# Choosing an impurity by its p-level shift

**The need.** An experiment will address an impurity through the p orbitals of the atom itself, in a semiconductor with a gap of 1.38 eV. The impurity replaces a cation and must give a level in the gap that meets two conditions:

1. The level lies at least 0.30 eV below the conduction band edge, so that an electron in it is not easily lost to the band.
2. At least 12 % of the bound state sits on the p orbitals of the impurity site.

You may choose one quantity: the shift $V$ of the three p levels on that site, relative to the cation that was there before. A negative $V$ means that the impurity's p levels lie lower. Which $V$ do you order, and how far may the supplier miss it?

**The tool.** The orange curve gives the energy $E$ of the threefold level for each $V$. It comes from a tight-binding model of the host in which only the p levels of one site are changed.

Condition 1 can be read from the height of the curve. Condition 2 concerns a quantity that has no axis: the weight $w$, the fraction of the state on the shifted orbitals. It is in the figure all the same. Change $V$ by a small amount $dV$, and only the part of the state on those orbitals feels the change. The energy therefore moves by $dE = w\,dV$, or

$$w = \frac{dE}{dV}.$$

The slope of the curve is the hidden weight. A state living entirely on the impurity's p orbitals would follow the steep dotted line, 1 eV per eV.

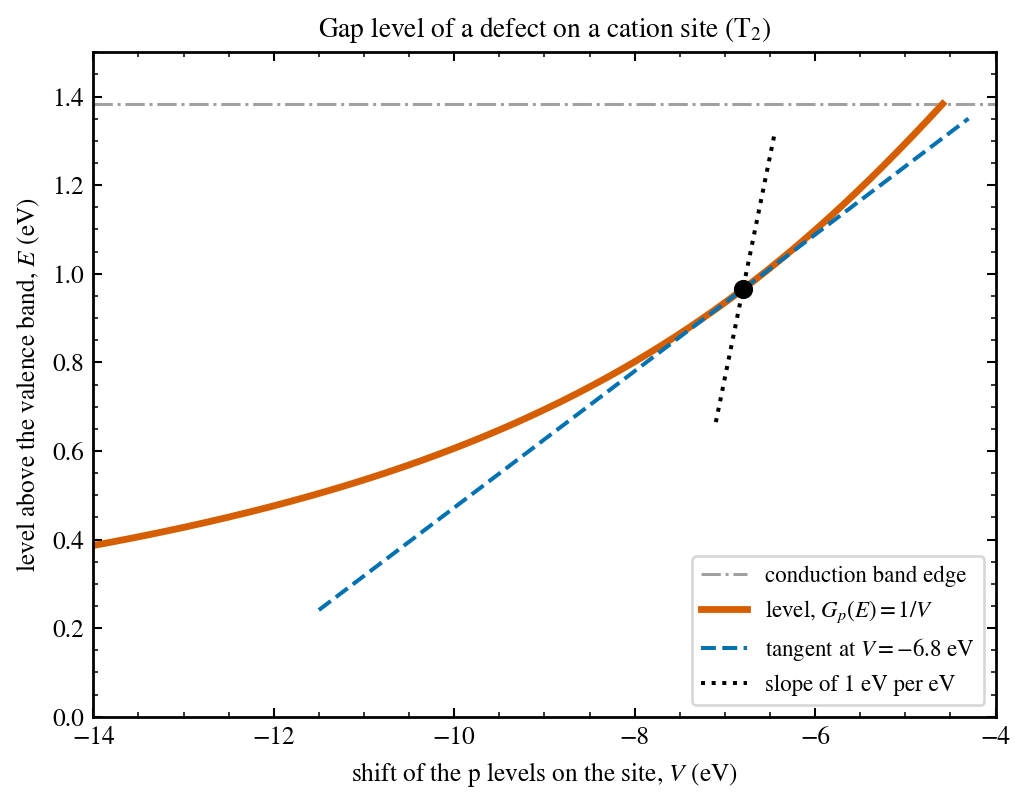

**Step 1: practise on the black dot.** The blue dashed line touches the curve there. Its ends lie near $(-11.5,\ 0.24)$ and $(-4.3,\ 1.35)$, both in eV, so

$$w \approx \frac{1.35-0.24}{11.5-4.3} = \frac{1.11}{7.2} \approx 0.15.$$

About 85 % of this "impurity level" is therefore on other orbitals, nearly all of them belonging to the host.

**Step 2: find which way the weight changes.** Compare the orange curve with the dashed line on both sides of the dot. The curve lies above its tangent to the left and to the right, so it steepens towards the right. The weight grows as the attraction gets *weaker*.

The bend tells you why. When $V$ changes, the level is pushed up by the states below it and down by the states above it, through their shared weight on the impurity orbitals. An upward bend means that the states below win. As $V$ becomes more negative, they take over more of the impurity's p character, and the gap level is left with more of the host.

The two conditions therefore limit $V$ from opposite sides. Too weak an attraction leaves the level too close to the conduction band; too strong an attraction leaves too little weight on the site.

**Step 3: the limit from the energy.** The level may lie no higher than $1.38 - 0.30 = 1.08$ eV. Go across at that height to the orange curve and then down to the axis. You arrive at $V \approx -6.1$ eV. Everything to the left of this satisfies condition 1.

**Step 4: the limit from the weight.** You need the place where the slope has dropped to 0.12. Try $V = -8$ eV: read the heights of the orange curve at $-9$ and at $-7$ eV, subtract, and divide by 2. The result is about 0.12, so this is the limit. Everything to the right of it, as far as the curve runs, satisfies condition 2.

**Step 5: choose.** The window runs from $-8.0$ to $-6.1$ eV. Take a value near its middle:

$$V = -7.0\ \text{eV}.$$

Check both conditions there. For the weight, use the heights at $-8$ and $-6$ eV, about 0.80 and 1.10 eV:

$$w \approx \frac{1.10-0.80}{2} = 0.15,$$

which is above the required 0.12. For the energy, read the height of the curve at $-7.0$ eV and measure the distance up to the grey line. It should be about one and a half times the distance demanded.

**Step 6: the margin.** The nominal room is 1.0 eV on the left and 0.9 eV on the right, but the left limit rests on a slope, which is harder to read than a height. If each height is good to 0.01 eV, the slope in Step 4 may be wrong by $0.02/2 = 0.01$. Between $-8$ and $-7$ eV the weight changes by about 0.03, so that error moves the limit by roughly 0.3 eV. This leaves 0.7 eV that you can rely on.

**Order: $V = -7.0 \pm 0.7$ eV.** The tolerance is generous for the same reason that the weight is small: an error of 0.7 eV in the impurity's p levels moves the gap level by only about $0.15 \times 0.7 \approx 0.1$ eV.

**A further request.** A colleague asks for an impurity of this kind with a third of the state on its p orbitals. Find the steepest part of the orange curve before it meets the grey line, estimate the slope there, and decide whether any $V$ can deliver it.

A run of the calculation behind this needed 0.16 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The machine was shared with other jobs, which can slow a run.
